Metastability limit of a coherent Frank-van der Merwe chain

A coherent chain keeps its atoms in register with the substrate. Two questions about it have different answers: when does a dislocation lower the energy, and when can one enter without crossing a barrier? This guide derives both misfits. At each "Predict" line, stop and answer before reading on.

1. Premises and conventions

Atoms numbered n are joined by springs of stiffness μ and rest length b. The substrate wells are a distance a apart. Atom n sits at x = a(n + ξ), so ξ is its displacement from its own well in units of a. The misfit is

f = (b − a)/a, with f > 0.

For b < a, replace ξ by −ξ and f by |f|; the energy below keeps its form.

An atom at displacement ξ has substrate energy (U/2)(1 − cos 2πξ) = U sin²πξ, where U is the height from well to crest. Thermal motion is left out. The displacement is taken to vary slowly from atom to atom, so differences become derivatives ξ′ = dξ/dn and sums become integrals. A spring is stretched by a(ξ′ − f), which gives

E = ∫ [½μa²(ξ′ − f)² + U sin²πξ] dn.

Define the pure number l₀ = √(μa²/(2U)), a length counted in atoms. Then

E = U ∫ [l₀²(ξ′ − f)² + sin²πξ] dn.

The chain is long enough for each end to be treated alone. Let the right end be n = 0 and let the chain extend to n → −∞, where ξ → 0 and ξ′ → 0. The left end follows from the mirror operation ξ(n) → −ξ(−n), which leaves the energy unchanged.

Measure energy from the state ξ = 0 everywhere, and write u = ξ(0) for the displacement of the end. Expanding the square and integrating its cross term gives

ΔE/U = ∫ (l₀²ξ′² + sin²πξ) dn − 2l₀²f u.   (A)

Predict: where along the chain does the misfit act?

At the end: in (A), f multiplies u and nothing else.

2. Static coherent states

Change ξ by a small function η(n) that vanishes deep inside. The first-order change of (A), after one integration by parts, is

∫ (π sin 2πξ − 2l₀²ξ″) η dn + 2l₀²[ξ′(0) − f] η(0).

It must vanish for every η. Hence

ξ″ = (π/(2l₀²)) sin 2πξ inside, and ξ′(0) = f at the free end.

The end condition says that the last spring has its rest length. Multiplying the first equation by 2l₀²ξ′ turns it into

d/dn (l₀²ξ′² − sin²πξ) = 0.

The bracket is zero deep inside, so it is zero everywhere:

l₀²ξ′² = sin²πξ.   (B)

Predict: what is the largest misfit for which (B) can meet the end condition?

At the end, (B) requires l₀f = |sin πu|. The right side cannot exceed 1, so no static coherent state exists for f > 1/l₀.

The rising solution of (B) between 0 and 1 is

ξ(n) = (2/π) arctan exp[π(n − n₀)/l₀].

Over an unbounded chain it climbs from one well to the next: this is a misfit dislocation centred at n₀. A coherent end contains a cut-off part of it. Setting n = 0 gives

n₀ = −(l₀/π) ln tan(πu/2).

For u < ½ the centre lies beyond the end of the chain; for u > ½ it lies inside.

3. An energy for each end displacement

To show that a barrier protects the coherent state below 1/l₀, we need the lowest energy at a given u. Complete the square:

l₀²ξ′² + sin²πξ = (l₀ξ′ − |sin πξ|)² + 2l₀ξ′|sin πξ|.

The square is never negative, and the last term integrates to a function of the end value. Therefore every configuration obeys

ΔE/U ≥ Φ(u) = 2l₀ ∫₀ᵘ |sin πξ| dξ − 2l₀²f u.   (C)

For 0 < u < 1 the cut-off dislocation satisfies l₀ξ′ = sin πξ and reaches equality. In this interval

Φ(u) = (2l₀/π)(1 − cos πu) − 2l₀²f u.

Predict: how many stationary points does Φ have between 0 and 1?

Write g = l₀f. The slope is

Φ′(u) = 2l₀(sin πu − g).

For 0 < g < 1 it vanishes at two points,

u₁ = (1/π) arcsin g and u₂ = 1 − u₁.

Since Φ″ = 2πl₀ cos πu, the first is a minimum and the second a maximum. Every configuration with 0 < u < u₂ has ΔE/U ≥ Φ(u) ≥ Φ(u₁), so the cut-off dislocation with u = u₁ is a local minimum of the full energy.

4. The barrier to entry

When a dislocation has entered and moved deep inside, the end has advanced by one well, from u₁ to 1 + u₁. Any continuous path between these states passes through u = u₂, where (C) sets its energy to at least UΦ(u₂). This covers every sequence of shapes, including those that begin with a disturbance in the interior.

The cut-off dislocations provide a path that reaches this bound. As u grows from u₁ towards 1, their energy rises to UΦ(u₂) and then falls, while n₀ moves to −∞. The end, now close to the next well, then relaxes downhill to 1 + u₁. The barrier is therefore B = U[Φ(u₂) − Φ(u₁)].

Use cos πu₁ = √(1 − g²), cos πu₂ = −√(1 − g²) and u₂ − u₁ = (2/π) arccos g:

B = (4l₀U/π) [√(1 − g²) − g arccos g].   (D)

Predict: does B reach zero before g = 1?

Differentiation gives dB/dg = −(4l₀U/π) arccos g, which is negative for 0 < g < 1. Because B = 0 at g = 1, the barrier is positive for every smaller g. The metastability limit is

f_ms = 1/l₀.

At this limit u₁ = u₂ = ½ and n₀ = 0: the centre of the dislocation, where its slope has the maximum value 1/l₀, lies at the end of the chain.

For g > 1, Φ′ is negative at every u between 0 and 1. The cut-off dislocations then form a path inward along which the energy falls throughout. Entry needs no activation, which is the meaning of spontaneous entry here. Once the first dislocation is far away, the end faces the same problem measured from its new well. By the mirror operation, the left end has the same limit.

5. The equilibrium critical misfit

Compare a chain holding one dislocation deep inside with a chain holding none. Both have the same relaxed end shape, so their energy difference is

E_d = U[Φ(1 + u₁) − Φ(u₁)] = U(4l₀/π − 2l₀²f).   (E)

The first term is the dislocation's own energy; the second is the misfit energy it relieves.

Predict: at which misfit does E_d change sign?

Setting E_d = 0 gives

f_c = 2/(πl₀), and hence f_ms/f_c = π/2.

For f_c < f < f_ms a dislocation lowers the energy, yet the barrier (D) still stands at the ends. The coherent chain is metastable there.

Scaled misfit g = l₀f is the variable against which the barrier B and the dislocation energy E_d are plotted, both in units of l₀U, so that the curves hold for every l₀ and U. E_d changes sign at g = 2/π, where B is still positive; B reaches zero only at g = 1. Between these two marks lies the metastable range.

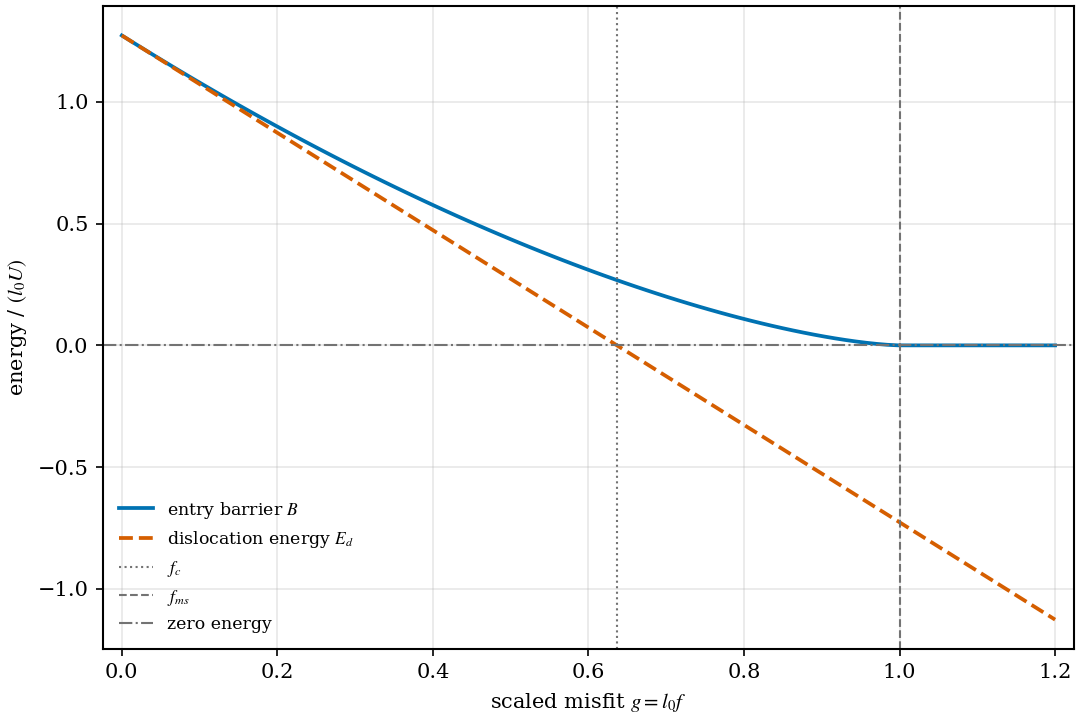

6. Illustration: a model Pd island on W(110)

Represent a one-layer Pd island by a chain lying in a Pd(111) plane, an assumed orientation. Give the chain the bulk Young's modulus Y of Pd and let it contract freely sideways.

For a unit pull along the direction (p, q, r), the stress components are p², q², r², qr, rp, pq. With cubic compliances S₁₁, S₁₂ and S₄₄, the elongation along the pull is

1/Y = S₁₁(p⁴ + q⁴ + r⁴) + (2S₁₂ + S₄₄)(p²q² + q²r² + r²p²).

In the (111) plane p + q + r = 0. With p² + q² + r² = 1 this makes the second bracket ¼ and the first ½, so 1/Y = (S₁₁ + S₁₂)/2 + S₄₄/4. In terms of stiffnesses,

1/Y = C₁₁/[2(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)] + 1/(4C₄₄).

The compiled room-temperature values listed by Blaschke are C₁₁ = 227.1 GPa, C₁₂ = 176.04 GPa and C₄₄ = 71.73 GPa. They give Y = 137 GPa.

The other inputs are assumed model parameters: well spacing a = 0.22 nm, misfit f = 0.06, cross-section per chain A = 0.06 nm² and substrate energy height U = 0.03 eV. Then:

• Rest length: b = a(1 + f) = 0.233 nm.
• Spring stiffness: μ = YA/b = 35.1 N/m.
• Characteristic length: l₀ = √(μa²/(2U)) = 13.3 atoms.
• Equilibrium critical misfit at this l₀: f_c = 2/(πl₀) = 0.0479.
• Metastability limit at this l₀: f_ms = 1/l₀ = 0.0752.

Predict: is this model island coherent in equilibrium, metastable or unstable?

Its misfit lies between f_c and f_ms, so it is metastable. Here g = l₀f = 0.798, and the coherent end is displaced by u₁ = 0.294 of a well spacing. Equation (E) gives E_d = −129 meV, so a dislocation deep inside would lower the energy. To enter, it must first cross the barrier (D), B = 44.0 meV. 